\section{Equilibrium partition of an acceptor in a donor-built field}

A nonuniform donor profile builds an electric field into a semiconductor. A mobile, negatively charged acceptor drifts in this field and diffuses down its own concentration gradient, and its equilibrium distribution is the one at which the two fluxes cancel. We derive this distribution, the partition coefficient that it implies for a donor step, and a bound on the time needed to approach it.

\subsection{Premises and conventions}

The crystal occupies $-W_1\le x\le W_2$ and has the thickness $W=W_1+W_2$. The problem is one-dimensional, and a prime denotes $\partial/\partial x$. The elementary charge is $q>0$, the electrostatic potential is $\psi$, and the field is $\mathcal{E}=-\psi'$. A particle flux is positive in the direction of increasing $x$. The concentrations of electrons, holes, donors and acceptors are $n$, $p$, $N_D$ and $C_A$, all treated as continuous densities. The premises are the following.

\begin{enumerate}
\item The temperature $T$, the permittivity $\varepsilon$ and the intrinsic carrier concentration $n_i$ are uniform. The band edges shift rigidly with the electron potential energy $-q\psi$.
\item Electrons and holes obey Boltzmann statistics. They are in equilibrium with the instantaneous dopant distribution and share one uniform Fermi level $E_F$.
\item The donors are singly ionized and fixed in a prescribed profile $N_D(x)$. They do not bind acceptors.
\item The acceptors are substitutional and carry the charge $-q$. They form an ideal dilute solution, without clusters, on a lattice of uniform site density $N_s$. Their standard chemical potential $\mu_A^0$, the part of the chemical potential that describes the bonding of the ion in the lattice, is uniform. Native point defects are at equilibrium.
\item The acceptor flux is proportional to the gradient of the acceptor's electrochemical potential. The diffusivity $D$ is positive and may depend on the local hole concentration.
\item No acceptor crosses the outer faces of the crystal, and the field vanishes at these faces.
\end{enumerate}

By the last premise the acceptor dose per unit area is conserved. We write it in terms of the mean concentration $C_0$:
\begin{equation}
\int_{-W_1}^{W_2} C_A\,dx=C_0W .
\label{eq:dose}
\end{equation}

\subsection{Carriers as a measure of the potential}

Let $E_i(x)$ be the intrinsic level, the position that the Fermi level has relative to the bands when $n=p=n_i$. By premise 1 it follows $-q\psi$. We choose the zero of $\psi$ so that $E_i=E_F-q\psi$, and define the reduced potential
\begin{equation}
u=\frac{q\psi}{k_BT},
\end{equation}
where $k_B$ is Boltzmann's constant. Boltzmann statistics gives $n=n_i\exp[(E_F-E_i)/k_BT]$, and the same expression with the opposite exponent for $p$. Hence
\begin{equation}
n=n_ie^{u},\qquad p=n_ie^{-u},\qquad np=n_i^2 .
\label{eq:carriers}
\end{equation}
With this convention $u$ is positive in n-type material. Since $n_i$ is uniform, logarithmic differentiation gives
\begin{equation}
u'=\frac{n'}{n}=-\frac{p'}{p}=-\frac{q\mathcal{E}}{k_BT}.
\label{eq:field}
\end{equation}
Either carrier profile therefore determines the field. No assumption of local charge neutrality enters this relation.

\subsection{The acceptor flux}

By premise 4 the electrochemical potential of the acceptor is the sum of the standard term, the ideal mixing term and the electrostatic energy of a charge $-q$:
\begin{equation}
\mu_A=\mu_A^0+k_BT\ln\frac{C_A}{N_s}-q\psi .
\label{eq:mu}
\end{equation}
Equation~\eqref{eq:carriers} gives $-q\psi=k_BT\ln(p/n_i)$, so that the last two terms combine:
\begin{equation}
\mu_A=\mu_A^0+k_BT\ln\frac{p\,C_A}{n_iN_s}.
\label{eq:mup}
\end{equation}
The position dependence of $\mu_A$ is thus carried by the product $pC_A$.

The mean force on an acceptor is $-\mu_A'$. By the Einstein relation its velocity per unit force is $D/k_BT$, and premise 5 takes the form $J=-(DC_A/k_BT)\,\mu_A'$. We insert Eq.~\eqref{eq:mu} and use the uniformity of $\mu_A^0$, $N_s$ and $T$:
\begin{equation}
J=-D\left(C_A'-C_Au'\right)
=-DC_A'-\frac{qD}{k_BT}\,C_A\mathcal{E}.
\label{eq:flux}
\end{equation}
The first term is Fickian diffusion. The second is drift against the field, toward higher potential, as the negative charge requires. Replacing $u'$ by $-p'/p$ from Eq.~\eqref{eq:field} turns the bracket into the derivative of a product:
\begin{equation}
J=-D\left(C_A'+C_A\frac{p'}{p}\right)
=-\frac{D}{p}\,\left(pC_A\right)' .
\label{eq:fluxp}
\end{equation}

The same law, together with a form for $D$, follows if the acceptor moves by pairing with a native defect $X$. Suppose that pairs of charge $zq$, with integer $z$, hold a vanishingly small fraction of the acceptors and are in local equilibrium through the reaction
\begin{equation}
A^-+X^0+(z+1)\,h^+\rightleftharpoons (AX)^{z},
\end{equation}
where $h^+$ is a hole. The equilibrium concentration of the neutral defect $X^0$ does not depend on $\psi$ and is uniform. The law of mass action then gives the pair concentration
\begin{equation}
P_z=\kappa_zC_A\left(\frac{p}{n_i}\right)^{z+1}=\kappa_zC_Ae^{-(z+1)u},
\end{equation}
with a uniform constant $\kappa_z$. A pair with the constant diffusivity $d_z$ has the drift and diffusion flux $J_z=-d_z(P_z'+zP_zu')$. Differentiation of $P_z$ supplies a term $-(z+1)P_zu'$, which combines with $zP_zu'$ to leave $-P_zu'$:
\begin{equation}
J_z=-d_z\kappa_ze^{-(z+1)u}\left(C_A'-C_Au'\right).
\end{equation}
Every charge state contributes the same bracket. The sum over $z$ is therefore Eq.~\eqref{eq:flux} with
\begin{equation}
D=\sum_z d_z\kappa_z\left(\frac{p}{n_i}\right)^{z+1}.
\label{eq:D}
\end{equation}
The charge of the moving pair affects the size of $D$, while the driving force remains that of a singly charged acceptor.

\subsection{The condition of zero flux}

Conservation of acceptors reads
\begin{equation}
\frac{\partial C_A}{\partial t}=-J' .
\label{eq:cont}
\end{equation}
In a stationary state $J$ is therefore uniform. It vanishes at the faces by premise 6, so it vanishes throughout the crystal. Because $D/p$ is positive, Eq.~\eqref{eq:fluxp} then requires
\begin{equation}
p(x)\,C_A(x)=K,
\label{eq:pC}
\end{equation}
with a constant $K$. By Eq.~\eqref{eq:mup} this is also the condition that $\mu_A$ be uniform, so the stationary state is the state of thermodynamic equilibrium for the acceptors. Substituting $p=n_i^2/n$ gives
\begin{equation}
C_A(x)=\theta\,n(x),\qquad \theta=\frac{K}{n_i^2}=\frac{C_0}{\langle n\rangle}.
\label{eq:main}
\end{equation}
Here $\langle n\rangle$ is the average of $n$ over the thickness, and the last equality follows from Eq.~\eqref{eq:dose}. For any two points $x_a$ and $x_b$,
\begin{equation}
\frac{C_A(x_a)}{C_A(x_b)}=\frac{n(x_a)}{n(x_b)}=\frac{p(x_b)}{p(x_a)}
=\exp\frac{q\,[\psi(x_a)-\psi(x_b)]}{k_BT}.
\label{eq:ratio}
\end{equation}

This is the central result. The acceptor ion and the electron have the same charge and both follow Boltzmann distributions in the same potential, so their concentrations are proportional. \emph{The acceptor accumulates where the electron concentration is highest, on the more strongly n-type side.} The diffusivity has dropped out, so the result is independent of the weights of the pair charge states in Eq.~\eqref{eq:D}. The derivation used neither local neutrality nor a comparison of $C_A$ with $N_D$. Equation~\eqref{eq:ratio} therefore holds inside space-charge regions, and it holds when the acceptors contribute to the field, provided that $n$ is the self-consistent electron concentration.

\subsection{The potential of a donor step}

The potential obeys Poisson's equation,
\begin{equation}
\varepsilon\psi''=-q\,(p-n+N_D-C_A).
\end{equation}
With $n-p=2n_i\sinh u$ from Eq.~\eqref{eq:carriers}, it becomes
\begin{equation}
\ell^2u''=\sinh u-\frac{N_D-C_A}{2n_i},\qquad
\ell^2=\frac{\varepsilon k_BT}{2q^2n_i}.
\label{eq:poisson}
\end{equation}
We now specialize to an abrupt n$^+$/n step: $N_D=N_1$ for $x<0$ and $N_D=N_2$ for $x>0$, with $N_1>N_2>0$. The index $j=1,2$ labels the two layers. We also take the \emph{trace limit} $C_0\to0$, in which $C_A$ drops out of Eq.~\eqref{eq:poisson} and the donors and carriers determine the field. The effect of a finite dose is derived further below.

In each layer Eq.~\eqref{eq:poisson} has a constant, neutral solution $u_j$, which we call the plateau. It satisfies $\sinh u_j=N_j/2n_i$, or equivalently $n_j-p_j=N_j$. With $p_j=n_i^2/n_j$ this is a quadratic equation for $n_j$, whose positive root is
\begin{equation}
n_j=\frac{N_j+\sqrt{N_j^2+4n_i^2}}{2},\qquad
n_j+p_j=\sqrt{N_j^2+4n_i^2}.
\label{eq:plateau}
\end{equation}
A small departure $\delta=u-u_j$ obeys the linearized equation $\ell^2\delta''=\delta\cosh u_j$. It decays away from the step as $\exp(-|x|/\lambda_j)$, with the screening length
\begin{equation}
\lambda_j=\frac{\ell}{\sqrt{\cosh u_j}}
=\sqrt{\frac{\varepsilon k_BT}{q^2(n_j+p_j)}}.
\label{eq:debye}
\end{equation}
We take the \emph{wide-layer limit} $\lambda_j/W_j\to0$. The boundary conditions then become $u\to u_j$ and $u'\to0$ far from the step on side $j$.

To connect the plateaus, multiply Eq.~\eqref{eq:poisson} by $u'$ and integrate from the plateau of side $j$ toward the step:
\begin{equation}
\frac{\ell^2}{2}\,u'^2=F_j(u),\qquad
F_j(u)=\cosh u-\cosh u_j-(u-u_j)\sinh u_j .
\label{eq:first}
\end{equation}
The charge density is bounded, so $u$ and $u'$ are continuous at $x=0$. The value $u_0=u(0)$ must therefore satisfy $F_1(u_0)=F_2(u_0)$. The terms $\cosh u_0$ cancel, and the remaining linear equation has the solution
\begin{equation}
u_0=\frac{u_1\sinh u_1-u_2\sinh u_2-\cosh u_1+\cosh u_2}{\sinh u_1-\sinh u_2}.
\label{eq:u0}
\end{equation}
The numerator is the integral of $u\cosh u$ from $u_2$ to $u_1$, and the denominator is the integral of $\cosh u$ over the same interval. Thus $u_0$ is a mean of $u$ with a positive weight, and $u_2<u_0<u_1$.

The function $F_j$ is the height of the convex function $\cosh u$ above its tangent at $u_j$, so it is positive for $u\ne u_j$. By Eq.~\eqref{eq:first}, $u'$ cannot vanish between the step and either plateau, and $u$ falls monotonically from $u_1$ through $u_0$ to $u_2$. The field points in the direction of increasing $x$, and at the step it has the value
\begin{equation}
\mathcal{E}_0=\frac{k_BT}{q\ell}\sqrt{2F_2(u_0)} .
\label{eq:E0}
\end{equation}
The force $-q\mathcal{E}$ on an acceptor points into the n$^+$ layer. For an initially uniform acceptor distribution Eq.~\eqref{eq:flux} gives $J=DC_0u'<0$, so acceptors begin to cross into that layer although they have no concentration gradient.

\subsection{The partition coefficient}

Let $C_1$ and $C_2$ be the equilibrium acceptor concentrations on the two plateaus, and define the partition coefficient $m=C_1/C_2$. Equations~\eqref{eq:ratio} and \eqref{eq:plateau} give
\begin{equation}
m=\frac{n_1}{n_2}=e^{u_1-u_2}
=\frac{N_1+\sqrt{N_1^2+4n_i^2}}{N_2+\sqrt{N_2^2+4n_i^2}} .
\label{eq:m}
\end{equation}
The built-in potential difference is $\psi_1-\psi_2=(k_BT/q)\ln m$. Since $u_j=\operatorname{arsinh}(N_j/2n_i)$, the logarithm of $m$ can be written as an integral over the donor concentration:
\begin{equation}
\ln m=\int_{N_2}^{N_1}\frac{dN}{\sqrt{N^2+4n_i^2}} .
\label{eq:lnm}
\end{equation}
The integrand is positive, is smaller than $1/N$, and decreases as $n_i$ grows. Consequently
\begin{equation}
1<m<\frac{N_1}{N_2},
\label{eq:bounds}
\end{equation}
and at fixed doping $m$ decreases as $n_i$ grows. Equations~\eqref{eq:m} and \eqref{eq:lnm} have three limiting forms:
\begin{equation}
m\simeq
\begin{cases}
N_1/N_2, & n_i\ll N_2,\\
N_1/n_i, & N_2\ll n_i\ll N_1,\\
1+(N_1-N_2)/2n_i, & N_1\ll n_i .
\end{cases}
\label{eq:limits}
\end{equation}
In the middle case the lightly doped layer is nearly intrinsic, and $n_i$ takes the place of its donor concentration.

How much of the donor ratio survives in the partition coefficient as $n_i$ grows? The figure shows Eq.~\eqref{eq:m} and its three limiting forms against $n_i$ for $N_1=5 \times 10^{19}\ \mathrm{cm^{-3}}$ and $N_2=10^{18}\ \mathrm{cm^{-3}}$, the doping of the illustration below, whose assumed $n_i$ is marked. The coefficient stays near $N_1/N_2=50$ while $n_i\ll N_2$, falls roughly as $N_1/n_i$ between the two donor concentrations, and tends to $1$ once $n_i$ exceeds $N_1$ and both layers become nearly intrinsic.

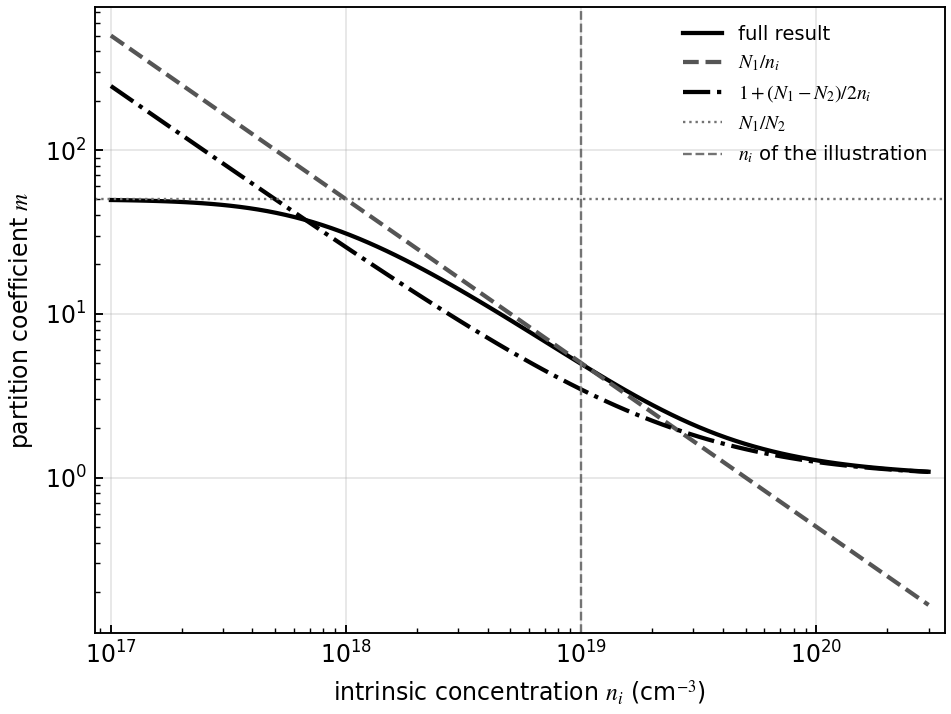

The dose fixes the absolute concentrations. The difference $n-n_j$ is bounded and decays over the length $\lambda_j$, so its contribution to $\langle n\rangle$ vanishes in the wide-layer limit. Equation~\eqref{eq:dose} becomes $C_1W_1+C_2W_2=C_0W$, and with $C_1=mC_2$ we obtain
\begin{equation}
C_2=\frac{C_0W}{mW_1+W_2},\qquad C_1=mC_2,\qquad
f=\frac{mW_1}{mW_1+W_2},
\label{eq:share}
\end{equation}
where $f=C_1W_1/C_0W$ is the fraction of the dose held by the n$^+$ layer. Because $m>1$, it follows that $C_1>C_0>C_2$ and $f>W_1/W$. The acceptor profile is continuous although the donor profile jumps. It falls monotonically with $u$ and passes at the step through the value
\begin{equation}
C_A(0)=C_2\,e^{u_0-u_2}.
\label{eq:Cstep}
\end{equation}

\subsection{Correction for a finite acceptor dose}

We keep the wide-layer limit and restore the acceptor charge. Neutrality on a plateau now reads $n_j+C_j=p_j+N_j$. Equation~\eqref{eq:main} remains valid and gives $C_j=\theta n_j$, with the same $\theta$ in both layers. Hence
\begin{equation}
(1+\theta)\,n_j-\frac{n_i^2}{n_j}=N_j ,
\end{equation}
whose positive root is
\begin{equation}
n_j=\frac{N_j+S_j}{2(1+\theta)},\qquad
S_j=\sqrt{N_j^2+4(1+\theta)n_i^2}.
\end{equation}
The dose condition becomes
\begin{equation}
\frac{\theta}{2(1+\theta)}\left[(N_1+S_1)W_1+(N_2+S_2)W_2\right]=C_0W .
\label{eq:theta}
\end{equation}
Its left side increases monotonically from zero without bound as $\theta$ increases from zero, so it determines a unique $\theta$. The partition coefficient is
\begin{equation}
m(\theta)=\frac{N_1+S_1}{N_2+S_2}.
\label{eq:mtheta}
\end{equation}
This is Eq.~\eqref{eq:m} with $n_i^2$ replaced by $(1+\theta)n_i^2$. The bounds \eqref{eq:bounds} therefore still hold, and a finite dose lowers $m$: the accumulated acceptors compensate part of the donor step that attracts them.

To find the size of the change, note that the derivative of $\ln(N_j+S_j)$ with respect to $\theta$ is $2n_i^2/[S_j(N_j+S_j)]$. At $\theta=0$ we have $S_j=n_j+p_j$ and $N_j+S_j=2n_j$, so the derivative equals $p_j/(n_j+p_j)$. To first order in $\theta$,
\begin{equation}
\frac{m(\theta)}{m(0)}\simeq1-\theta\left(\frac{p_2}{n_2+p_2}-\frac{p_1}{n_1+p_1}\right),
\label{eq:firstorder}
\end{equation}
with the carrier concentrations of Eq.~\eqref{eq:plateau}. The bracket lies between $0$ and $1/2$, because both layers are n-type and $p_1<p_2$. The trace limit of $m$ is thus controlled by the condition $\theta=C_0/\langle n\rangle\ll1$.

\subsection{Approach to equilibrium}

In the trace limit $n$, $p$ and $D$ do not depend on time. Let $C_{\mathrm{eq}}=\theta n$ be the equilibrium profile with the given dose, and write the actual profile as $C_A=w(x,t)\,C_{\mathrm{eq}}$. Since $pC_{\mathrm{eq}}$ is uniform, Eq.~\eqref{eq:fluxp} gives $J=-DC_{\mathrm{eq}}w'$, and Eq.~\eqref{eq:cont} becomes
\begin{equation}
C_{\mathrm{eq}}\frac{\partial w}{\partial t}=\left(DC_{\mathrm{eq}}w'\right)',
\label{eq:w}
\end{equation}
with $w'=0$ at both faces. We measure the distance from equilibrium by
\begin{equation}
V(t)=\int C_{\mathrm{eq}}\,(w-1)^2\,dx ,
\end{equation}
where this and the following integrals extend over the crystal. Differentiating, using Eq.~\eqref{eq:w} and integrating by parts, we find
\begin{equation}
\frac{dV}{dt}=-2\int DC_{\mathrm{eq}}\,w'^2\,dx
\le-2\min(DC_{\mathrm{eq}})\int w'^2\,dx .
\label{eq:dV}
\end{equation}

The two profiles have the same dose, so the integral of $C_{\mathrm{eq}}(w-1)$ vanishes. For any constant $b$ the integral of $C_{\mathrm{eq}}(w-b)^2$ is therefore $V+(1-b)^2C_0W$, which is at least $V$. Choose $b$ as the unweighted average of $w$. The Poincar\'e inequality, for a function of zero mean and square-integrable derivative on an interval of length $W$, then gives
\begin{equation}
V\le\max(C_{\mathrm{eq}})\int(w-b)^2\,dx
\le\max(C_{\mathrm{eq}})\,\frac{W^2}{\pi^2}\int w'^2\,dx .
\end{equation}
Combining this with Eq.~\eqref{eq:dV} yields $dV/dt\le-2V/\tau$, and hence
\begin{equation}
\sqrt{V(t)}\le\sqrt{V(0)}\;e^{-t/\tau},\qquad
\tau=\frac{W^2\max(n)}{\pi^2\min(Dn)} .
\label{eq:tau}
\end{equation}
The factor $\theta$ has cancelled from $\tau$. Every initial profile with finite $V$ thus tends to Eq.~\eqref{eq:main}, with a relaxation time no longer than $\tau$. If neutral pairs ($z=0$) carry the flux, Eq.~\eqref{eq:D} reduces to $D=D_i\,p/n_i$, where $D_i=d_0\kappa_0$ is the diffusivity in intrinsic material. The product $Dn=D_in_i$ is then uniform. For the step $\max(n)=n_1$, so that
\begin{equation}
\tau=\frac{n_1}{n_i}\,\frac{W^2}{\pi^2D_i}.
\label{eq:taustep}
\end{equation}

\subsection{Illustration: trace boron across a silicon n$^+$/n step}

Consider a model of boron in silicon that obeys premises 1 to 6 at $1050\,^{\circ}\mathrm{C}$, where $k_BT/q=0.114\ \mathrm{V}$. The n$^+$ layer has $N_1=5 \times 10^{19}\ \mathrm{cm^{-3}}$ and $W_1=100\ \mathrm{nm}$. The n layer has $N_2=10^{18}\ \mathrm{cm^{-3}}$ and $W_2=300\ \mathrm{nm}$. The boron is initially uniform at $C_0=10^{16}\ \mathrm{cm^{-3}}$.

For this temperature we assume the model parameters $n_i=10^{19}\ \mathrm{cm^{-3}}$ and $D_i=10^{-13}\ \mathrm{cm^2/s}$, with transport by neutral pairs. The relative permittivity is assumed to keep the compiled room-temperature value of silicon, $11.7$ (Ioffe Institute). The results below rest on these assumptions and are those of the model.

Equations~\eqref{eq:plateau}, \eqref{eq:debye} and \eqref{eq:share} give the following plateau values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & n$^+$ layer ($j=1$) & n layer ($j=2$)\\
\hline
$n_j$ ($\mathrm{cm^{-3}}$) & $5.19 \times 10^{19}$ & $1.05 \times 10^{19}$\\
$p_j$ ($\mathrm{cm^{-3}}$) & $1.93 \times 10^{18}$ & $9.51 \times 10^{18}$\\
$u_j$ & $1.647$ & $0.050$\\
$\lambda_j$ (nm) & $1.17$ & $1.92$\\
$C_j$ ($\mathrm{cm^{-3}}$) & $2.49 \times 10^{16}$ & $5.04 \times 10^{15}$\\
$p_jC_j$ ($\mathrm{cm^{-6}}$) & $4.79 \times 10^{34}$ & $4.79 \times 10^{34}$\\
\hline
\end{tabular}
\end{center}

The small parameters of the wide-layer limit are $\lambda_1/W_1=0.012$ and $\lambda_2/W_2=0.0064$. The partition coefficient of Eq.~\eqref{eq:m} is
\begin{equation}
m=4.94,
\end{equation}
corresponding to a built-in potential difference of $0.182\ \mathrm{V}$. It is much smaller than the donor ratio $N_1/N_2=50$ and close to $N_1/n_i=5.0$, as in the middle case of Eq.~\eqref{eq:limits}. Halving the assumed $n_i$ would raise $m$ to $9.14$, and doubling it would lower $m$ to $2.78$.

At the step, Eqs.~\eqref{eq:u0}, \eqref{eq:E0} and \eqref{eq:Cstep} give $u_0=0.989$, a field $\mathcal{E}_0=5.83 \times 10^{5}\ \mathrm{V/cm}$ and a boron concentration $C_A(0)=1.29 \times 10^{16}\ \mathrm{cm^{-3}}$. When the boron charge is retained, Eq.~\eqref{eq:theta} gives $\theta=4.79 \times 10^{-4}$, and Eq.~\eqref{eq:mtheta} lowers $m$ by $0.021$ percent from its trace value. By Eq.~\eqref{eq:taustep} the relaxation time is at most $\tau=8400\ \mathrm{s}$.

In equilibrium the boron concentration has risen to $2.49$ times its initial value in the n$^+$ layer and has fallen to $0.504$ times that value in the n layer. The n$^+$ layer, which makes up $25$ percent of the thickness, then holds $62.2$ percent of the boron.